# Two-stage spring suspension of a tunnelling microscope: does the hanging load move as one mass?

Well above its resonances, a spring suspension reduces the floor motion that reaches a tunnelling microscope, and a stiff microscope head turns what remains into a much smaller change of the tip–sample gap. The usual estimate takes each spring's corner frequency from its static extension. This assumes that **the load which stretches a spring also moves as one rigid mass**. In a two-stage suspension the upper spring carries two masses that move differently, and the estimate needs a correction.

## The result with the assumption in place

Consider small vertical motion at frequency $f=\omega/2\pi$, with time factor $e^{i\omega t}$. The springs are massless and linear, with no built-in tension, and the dampers are viscous. A mass $m$ on a spring $k$ with damper $c$ follows its support according to

$$-m\omega^2 z=(k+i\omega c)(z_{\rm support}-z).$$

The static extension is $\Delta L=mg/k$. The same $m$ appears in the weight and in the inertia, so it cancels from the corner frequency:

$$f_0=\frac{1}{2\pi}\sqrt{\frac{k}{m}}=\frac{1}{2\pi}\sqrt{\frac{g}{\Delta L}} .$$

This is where the assumption enters. With $x=f/f_0$ and $\zeta=c/(4\pi m f_0)$, the complex transmission and its magnitude are

$$T=\frac{1+2i\zeta x}{1-x^2+2i\zeta x},\qquad |T|=\sqrt{\frac{1+(2\zeta x)^2}{(1-x^2)^2+(2\zeta x)^2}} .$$

Now model the head as a tip on an elastic arm with resonance $f_S$. Its displacement $u$ relative to the sample obeys $(\omega_S^2-\omega^2)u=\omega^2 z$, where $\omega_S=2\pi f_S$. For $f\ll f_S$ this gives $u/z\approx(f/f_S)^2$, and the head then counts as a rigid part of the suspended mass.

For weak damping, in the window $f_0\ll f\ll f_0/(2\zeta)$, one stage has $|T|\approx(f_0/f)^2$. The gap motion per unit floor motion is then the plateau $(f_0/f_S)^2$.

Two stages treated in the same way transmit $T_1T_2$. In the window where both are weakly damped, this falls as $1/f^4$, and the gap motion falls as $1/f^2$.

## Dropping the assumption

Let the upper spring carry an intermediate mass $m_1$, from which the lower spring carries the microscope mass $m_2$. Write $K_j=k_j+i\omega c_j$ and call the displacements of floor, intermediate mass and microscope $z_0$, $z_1$ and $z_2$. The lower stage obeys

$$\frac{z_2}{z_1}=T_2=\frac{K_2}{K_2-m_2\omega^2}.$$

Adding the equations of motion of the two masses removes the force between them:

$$K_1z_0=(K_1-m_1\omega^2)z_1-m_2\omega^2z_2 .$$

The one-mass assumption replaces $z_2$ by $z_1$ in the last term. That yields

$$T_1=\frac{K_1}{K_1-(m_1+m_2)\omega^2},$$

whose corner frequency $f_1$ follows from the extension $\Delta L_1=(m_1+m_2)g/k_1$. The damping ratio $\zeta_1$ is defined with the same total mass.

Keep $z_2=T_2z_1$ instead, and define the mass fraction

$$\varepsilon=\frac{m_2}{m_1+m_2}.$$

The denominator of $z_1/z_0$ becomes $K_1-(m_1+m_2)\omega^2-m_2\omega^2(T_2-1)$. Since $T_1-1=(m_1+m_2)\omega^2/[K_1-(m_1+m_2)\omega^2]$, the total transmission is

$$H=\frac{z_2}{z_0}=\frac{T_1T_2}{1-\varepsilon\,(T_1-1)(T_2-1)} .$$

Expanding in $\varepsilon$ gives the first correction:

$$H=T_1T_2\left[1+\varepsilon\,(T_1-1)(T_2-1)+\dots\right].$$

To first order, the relative change of the amplitude $|H|$ is the real part of $\varepsilon(T_1-1)(T_2-1)$.

Far above both corners $T_1$ and $T_2$ tend to zero, so the first correction tends to $+\varepsilon$. The full factor tends to $1/(1-\varepsilon)=1+m_2/m_1$. The $1/f^4$ law survives in the weak-damping window, but with a larger coefficient:

$$|H|\approx\left(1+\frac{m_2}{m_1}\right)\frac{f_1^2f_2^2}{f^4}.$$

## Where the expansion can be used

Without damping, and with $x_j=f/f_j$, the full result reads

$$\frac1H=1-x_1^2-x_2^2+(1-\varepsilon)x_1^2x_2^2 .$$

The assumption changes the last term alone. The leading low-frequency response therefore still follows from the static extensions, while the roll-off does not.

The zeros of this expression are the coupled resonances:

$$f_\pm^2=\frac{f_1^2+f_2^2\pm\sqrt{(f_1^2-f_2^2)^2+4\varepsilon f_1^2f_2^2}}{2(1-\varepsilon)} .$$

At $f=f_1$ and at $f=f_2$ the expression for $1/H$ is negative, so both single-stage corners lie between $f_-$ and $f_+$. Above both corners, the series in $\varepsilon$ converges when $\varepsilon x_1^2x_2^2<(x_1^2-1)(x_2^2-1)$. This is the condition $1/H>0$, which there means $f>f_+$.

## Size in a two-stage suspension

Take a model microscope for silicon samples with these assumed parameters:

- static extensions of 4 cm (upper) and 3 cm (lower);
- an intermediate mass of 4 kg and a microscope mass of 1 kg;
- a damping ratio of 0.002 for each stage;
- a head resonance of 1000 Hz.

With $g=$ 9.81 m/s², the extensions give $f_1=$ 2.49 Hz and $f_2=$ 2.88 Hz. The undamped coupled resonances are at 2.20 Hz and 3.64 Hz. The mass fraction is $\varepsilon=$ 0.200.

The table uses the damped formulas and a floor amplitude of 1000 nm at each frequency. The gap amplitude is $|H|(f/f_S)^2$ times the floor amplitude.

| Frequency (Hz) | $\lvert T_1T_2\rvert$ | First correction (%) | Full increase (%) | Gap amplitude (pm) |
|---:|---:|---:|---:|---:|
| 10 | 0.00598 | 23.3 | 30.3 | 0.780 |
| 20 | 3.34 × 10⁻⁴ | 20.7 | 26.2 | 0.169 |
| 40 | 2.04 × 10⁻⁵ | 20.2 | 25.3 | 0.0408 |

The first correction approaches 20.0 % and the full increase approaches 25.0 %. The difference between these limits comes from the higher powers of $\varepsilon$. In this model, the simple product underestimates the gap motion at all three frequencies.

Frequency $f$ is varied above the coupled resonances in the plot of the full increase and the first correction, with the extensions fixed at 4 cm and 3 cm, the masses at 4 kg and 1 kg, and both damping ratios at 0.002. Both curves fall towards their limits as the frequency rises. Towards the resonances they separate, and the first correction increasingly underestimates the full increase.

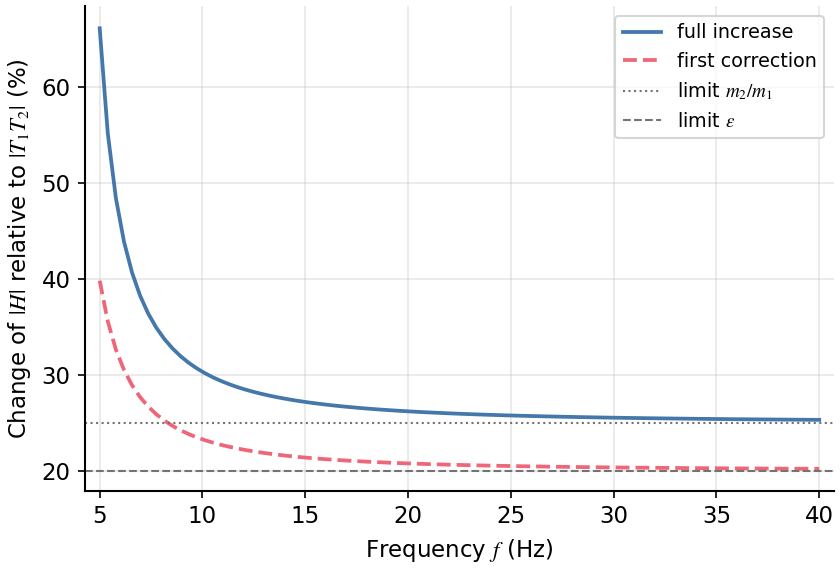

For the roll-off, the gap motion per unit floor motion becomes

$$\frac{|u|}{|z_0|}\approx\left(1+\frac{m_2}{m_1}\right)\frac{f_1^2f_2^2}{f_S^2f^2}.$$

At 40 Hz this gives 0.0402 pm, which differs from the tabulated value by 1.5 %.

## Consequences for design

**Use the right frequency for the right range.** In the roll-off formula, the correction amounts to replacing $f_1$ by $\sqrt{k_1/m_1}/(2\pi)$, which is 2.79 Hz here. The leading low-frequency response still requires $f_1$ from the static extension.

**Put mass in the intermediate stage.** At fixed extensions and fixed total mass, the roll-off coefficient is proportional to $(m_1+m_2)/m_1$. Moving mass from the lower to the upper stage, with the lower spring adjusted to keep its extension, therefore reduces the transmission in the roll-off. To hold the limiting increase $m_2/m_1$ to at most a chosen value $\delta$, the intermediate mass must be at least $m_2/\delta$.